\section*{Linear radiation rise of the p-i-n middle-region voltage: limits and scaling}

\subsection*{1. Premises and conventions}

The middle region occupies $-W/2<x<W/2$, with the p$^+$ end at $-W/2$ and the n$^+$ end at $+W/2$. Forward current density $J$ and field $E$ are positive along $+x$. The elementary charge is $q>0$, and $V_T=k_BT/q$. The voltage $V=\int E\,dx$ is the electrostatic drop across the middle region, without the junction drops.

Premises:
\begin{itemize}
\item steady state, one dimension, quasi-neutrality, constant mobilities $\mu_n,\mu_p$, and Einstein relations $D_{n,p}=\mu_{n,p}V_T$;
\item high-level injection, $n=p$, and recombination rate $n/\tau$;
\item recombination centres added uniformly over $W$ by protons of fluence $F$, with damage coefficient $K$:
\begin{equation}
\frac1\tau=\frac1{\tau_0}+KF ;
\end{equation}
\item no end-region recombination, so $J_n(-W/2)=0$ and $J_p(W/2)=0$.
\end{itemize}
Sections 5 and 6 relax the last premise and the condition $n=p$ in turn. Useful combinations are
\begin{equation}
\mu_*=\frac{4\mu_n\mu_p}{\mu_n+\mu_p},\quad
B=\frac{\mu_n-\mu_p}{\mu_n+\mu_p},\quad
D_a=\frac{2D_nD_p}{D_n+D_p}=\frac{\mu_*V_T}{2},\quad
u=\frac{W}{2\sqrt{D_a\tau}} .
\end{equation}

\subsection*{2. The linear law}

The carrier currents are
\begin{equation}
J_n=q\mu_n(nE+V_Tn'),\qquad J_p=q\mu_p(pE-V_Tp').
\end{equation}
Quasi-neutrality with constant doping gives $n'=p'$. Divide each current by its mobility and add; the gradients cancel:
\begin{equation}
E=\frac{J_n/\mu_n+J_p/\mu_p}{q(n+p)} .
\label{field}
\end{equation}
For a nearly uniform plasma, $J_n$ rises linearly from 0 to $J$ while $J_p$ falls linearly from $J$ to 0. Each has mean $J/2$. Charge balance gives $J=qWn/\tau$. Hence
\begin{equation}
V_1=\frac{WJ}{4qn}\left(\frac1{\mu_n}+\frac1{\mu_p}\right)
=\frac{W^2}{\mu_*}\left(\frac1{\tau_0}+KF\right).
\label{linear}
\end{equation}
The current density cancels because $n\propto J$. The slope is $dV_1/dF=KW^2/\mu_*$.

The total current gives a second form of the field,
\begin{equation}
E=\frac{J}{q(\mu_n+\mu_p)n}-BV_T\frac{n'}{n}.
\label{split}
\end{equation}
Its first term integrates to the resistive part
\begin{equation}
V_r=\frac{W^2}{(\mu_n+\mu_p)\tau}=(1-B^2)V_1 .
\end{equation}
The diffusion part is therefore $B^2V_1$. A small density gradient contributes at the same order as the resistive drop, since both are proportional to $W^2/\tau$. For $B=0$ the resistive part is the whole of $V_1$. As $|B|\to1$ at fixed $\mu_n+\mu_p$ and $\tau$, $V_r$ stays fixed and $V_1$ grows as $1/(1-B^2)$.

\subsection*{3. Dimensional analysis}

Let end-region recombination carry a current density $qhn^2$, and let the middle region have donor density $N$. The quasi-neutral equations are unchanged under
\begin{equation}
n,p,J,N\to\lambda n,\lambda p,\lambda J,\lambda N,\qquad h\to h/\lambda .
\end{equation}
Carrier number thus acts as a dimension of its own, beside voltage, length and time. The nine quantities $V,V_T,W,\tau,\mu_n,\mu_p,J/q,h,N$ form five groups:
\begin{equation}
\frac{V}{V_T}=f\!\left(u,B,\frac{J}{J_h},\frac{J}{J_N}\right),\quad
J_h=\frac{qW^2}{4h\tau^2},\quad J_N=\frac{qWN}{2\tau}.
\end{equation}
With $h=N=0$ no group contains $J$, so $V$ is independent of $J$ at every $u$, beyond the linear law as well. In these variables the linear law reads $V_1/V_T=2u^2$. At fixed mobilities and lifetime, $V_T$ cancels from $V_1$ and enters through the corrections.

\subsection*{4. Small and large $u$: fluence, width, lifetime}

Set $h=N=0$ and $L=\sqrt{D_a\tau}$. The ambipolar equation $D_an''=n/\tau$ with the end conditions $n'(W/2)=J/(2qD_n)$ and $n'(-W/2)=-J/(2qD_p)$ has the solution
\begin{equation}
n=\frac{J\tau}{2qL}\left[\frac{\cosh(x/L)}{\sinh u}-B\frac{\sinh(x/L)}{\cosh u}\right].
\end{equation}
Insert it in (\ref{split}) and integrate. With $t=\tanh u$ and $s=\sqrt{1-B^2t^2}$,
\begin{equation}
\frac{V}{V_T}=2(1-B^2)\frac{\sinh u}{s}\arctan(s\sinh u)
+B\ln\frac{1+Bt^2}{1-Bt^2}.
\label{full}
\end{equation}

\textbf{Small $u$.} Expansion gives
\begin{equation}
\frac{V}{V_T}=2u^2-\frac43B^2u^4+\frac{2+62B^2}{45}u^6+O(u^8).
\end{equation}
The leading relative correction to the linear law is $-2B^2u^2/3$. For equal mobilities it vanishes, and the first correction is $+u^4/45$.

\textbf{Large $u$.} Here $s\to\sqrt{1-B^2}$ and the arctangent tends to $\pi/2-1/(s\sinh u)$:
\begin{equation}
\frac{V}{V_T}=\frac{\pi}{2}\sqrt{1-B^2}\,e^{u}-2+B\ln\frac{1+B}{1-B}+O(e^{-u}).
\label{large}
\end{equation}
The rise is exponential in $u$, hence in $\sqrt{1/\tau_0+KF}$ and in $W$. For $B\neq0$ the full voltage starts below the linear law and ends above it, so the two curves cross at a finite $u_c$.

\textbf{Fluence.} Two scales follow:
\begin{equation}
F_0=\frac1{K\tau_0},\qquad
F_u=\frac1K\left(\frac{4D_a}{W^2}-\frac1{\tau_0}\right)=F_0\left(\frac1{u_0^2}-1\right),
\end{equation}
where $u_0=u(F=0)$.
\begin{itemize}
\item $F\ll F_0$: $V_1=V_0(1+F/F_0)$, with $V_0=W^2/(\mu_*\tau_0)$. The initial lifetime sets the voltage.
\item $F_0\ll F\ll F_u$: $V_1=(W^2KF/\mu_*)(1+F_0/F)$. Radiation sets the voltage. This window requires $u_0\ll1$.
\item $F\gg F_0$ and $F\gg F_u$, so that $u\gg1$: (\ref{large}) applies, with $u=u_0\sqrt{1+F/F_0}$.
\end{itemize}

\subsection*{5. Large current: end-region recombination}

Let each end carry a minority current $qhn^2/2$. By this symmetry the mean of each carrier current stays $J/2$, so (\ref{field}) gives $V=WJ/(q\mu_*n)$ for a nearly uniform plasma. The balance is now
\begin{equation}
J=\frac{qWn}{\tau}+qhn^2 .
\end{equation}
Its positive root yields
\begin{equation}
V=\frac{V_1}{2}\left(1+\sqrt{1+J/J_h}\right).
\end{equation}
\begin{itemize}
\item $J\ll J_h$: $V=V_1[1+J/(4J_h)]$ to first order.
\item $J\gg J_h$: $V=(W/\mu_*)\sqrt{hJ/q}+W^2/(2\mu_*\tau)$ to this order. The leading term is linear in $W$ and independent of $F$.
\end{itemize}
At fixed $J$ the radiation slope is
\begin{equation}
\frac{dV}{dF}=\frac{KW^2}{2\mu_*}\left(1+\frac1{\sqrt{1+J/J_h}}\right).
\end{equation}
End-region recombination lowers it from its full value to half.

For $n=p$ the carrier currents give $2qV_Tn'=J_n/\mu_n-J_p/\mu_p$. Both currents lie between 0 and $J$, so the density varies across $W$ by at most $2WJ/(q\mu_*V_T)=2nV/V_T$. The condition $V\ll V_T$ is therefore sufficient for uniformity. In the square-root regime it reads
\begin{equation}
J\ll J_u=\frac{4qD_a^2}{hW^2}=\frac{J_h}{u^4},
\end{equation}
so that regime has room within the uniform-plasma premise for $u\ll1$. The scale $J_u$ does not depend on fluence.

In terms of width, the law $V\propto W^2$ needs
\begin{equation}
W_h=2\tau\sqrt{hJ/q}\ll W\ll 2\sqrt{D_a\tau}.
\end{equation}
The lower bound is $J\ll J_h$ solved for $W$.

\subsection*{6. Small current: doping}

Now set $h=0$ and $n=p+N$, with recombination rate $p/\tau$ and nearly uniform $p$. The balance is $J=qWp/\tau$, and (\ref{field}) gives
\begin{equation}
V=\frac{WJ}{2q(2p+N)}\left(\frac1{\mu_n}+\frac1{\mu_p}\right)=\frac{V_1}{1+J_N/J}.
\end{equation}
\begin{itemize}
\item $J\gg J_N$: $V=V_1(1-J_N/J)$ to first order.
\item $J\ll J_N$: $V=V_1(J/J_N)(1-J/J_N)$ to second order. The leading term is proportional to $J$ and independent of $\tau$.
\end{itemize}
The plateau in current therefore lies at $J_N\ll J\ll J_h$. With fluence, $J_N\propto1+F/F_0$ and $J_h\propto(1+F/F_0)^2$. Both edges move up, and their ratio $J_h/J_N=W/(2h\tau N)$ grows as $1+F/F_0$.

\subsection*{7. Numbers: model of a 4.5 kV silicon diode}

Temperature is 300 K. Assumed parameters are: $W=$ 450 $\mu$m, $\mu_n=$ 900 and $\mu_p=$ 300 cm$^2$/(V\,s), $\tau_0=$ 0.2 ms, $K=$ 10⁻⁷ cm$^2$/s, $h=$ 2 × 10⁻¹⁴ cm$^4$/s and $N=$ 10¹³ cm$^{-3}$. Mobilities and $h$ are held fixed under irradiation. All voltages below are results of this model.

Then $B=$ 0.50, $D_a=$ 11.6 cm$^2$/s and $V_T=$ 25.9 mV. The fluence scales are $F_0=$ 5.00 × 10¹⁰ cm$^{-2}$ and $F_u=$ 1.80 × 10¹¹ cm$^{-2}$. The linear slope is 11.2 mV for each fluence step $F_0$.

\begin{center}
\begin{tabular}{cccc}
$F$ (cm$^{-2}$) & $u$ & $V_1$ (mV) & $V$ from (\ref{full}) (mV)\\
\hline
0 & 0.466 & 11.2 & 10.9\\
5 × 10¹⁰ & 0.660 & 22.5 & 21.5\\
2 × 10¹¹ & 1.04 & 56.2 & 52.7\\
5 × 10¹¹ & 1.55 & 124 & 120\\
2 × 10¹² & 2.99 & 461 & 657
\end{tabular}
\end{center}

The full voltage crosses the linear law at $u_c=$ 1.78, which is $F=$ 6.75 × 10¹¹ cm$^{-2}$. The fourth row of data lies below this crossing and the fifth above it. Closeness of the two voltages near $u_c$ comes from the crossing, not from a uniform plasma.

Fluence $F$ is varied in the figure, which compares the full voltage (\ref{full}) with the linear law (\ref{linear}) and the large-$u$ form (\ref{large}) for $h=N=0$, with $W=$ 450 $\mu$m, $\tau_0=$ 0.2 ms, $T=$ 300 K and the mobilities and $K$ assumed above. Well below $F_0$ the full voltage is nearly constant and close to the linear law. Well above $F_u$ it climbs away from that law and merges with the large-$u$ form.

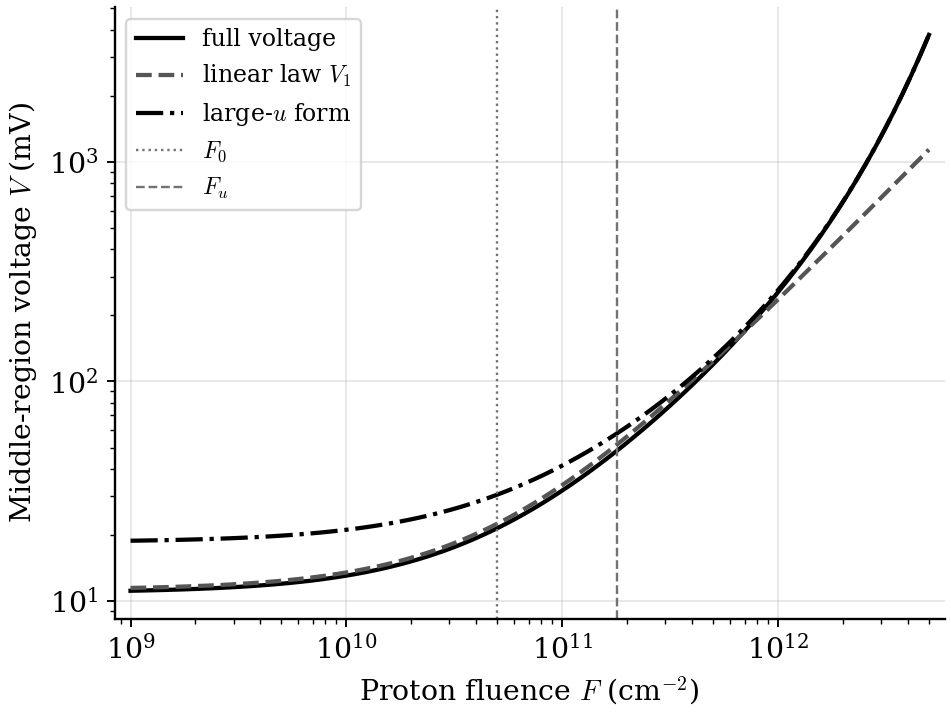

\textbf{Current window.} Take a test current density of 20 mA/cm$^2$.

\begin{center}
\begin{tabular}{ccccc}
$F$ (cm$^{-2}$) & $J_N$ (mA/cm$^2$) & $J_h$ (mA/cm$^2$) & $J_N/J$ (\%) & $J/(4J_h)$ (\%)\\
\hline
0 & 0.180 & 101 & 0.90 & 4.9\\
2 × 10¹¹ & 0.901 & 2530 & 4.5 & 0.20
\end{tabular}
\end{center}

The last two columns are the magnitudes of the first-order corrections: doping lowers $V$, and end-region recombination raises it. Irradiation exchanges their order of importance at this current. The uniformity scale is $J_u=$ 2.14 A/cm$^2$. Before irradiation the width bounds are $W_h=$ 200 $\mu$m and $2\sqrt{D_a\tau_0}=$ 965 $\mu$m, on either side of the assumed $W$.

\textbf{Quasi-neutrality.} For uniform $n$, $J_n'=-J_p'=qn/\tau$. Differentiating (\ref{field}) and using Gauss's law gives the relative charge imbalance
\begin{equation}
\frac{|\delta n|}{n}=\frac{\varepsilon_r\varepsilon_0}{2qn\tau}\left|\frac1{\mu_n}-\frac1{\mu_p}\right| .
\end{equation}
With $\varepsilon_r=$ 11.7 for silicon (compiled value, Ioffe Institute) and $n=J\tau_0/(qW)=$ 5.55 × 10¹⁴ cm$^{-3}$ at the test current before irradiation, the imbalance is 6.5 × 10⁻⁸. At fixed $J$ it scales as $1/\tau^2$, hence as $(1+F/F_0)^2$.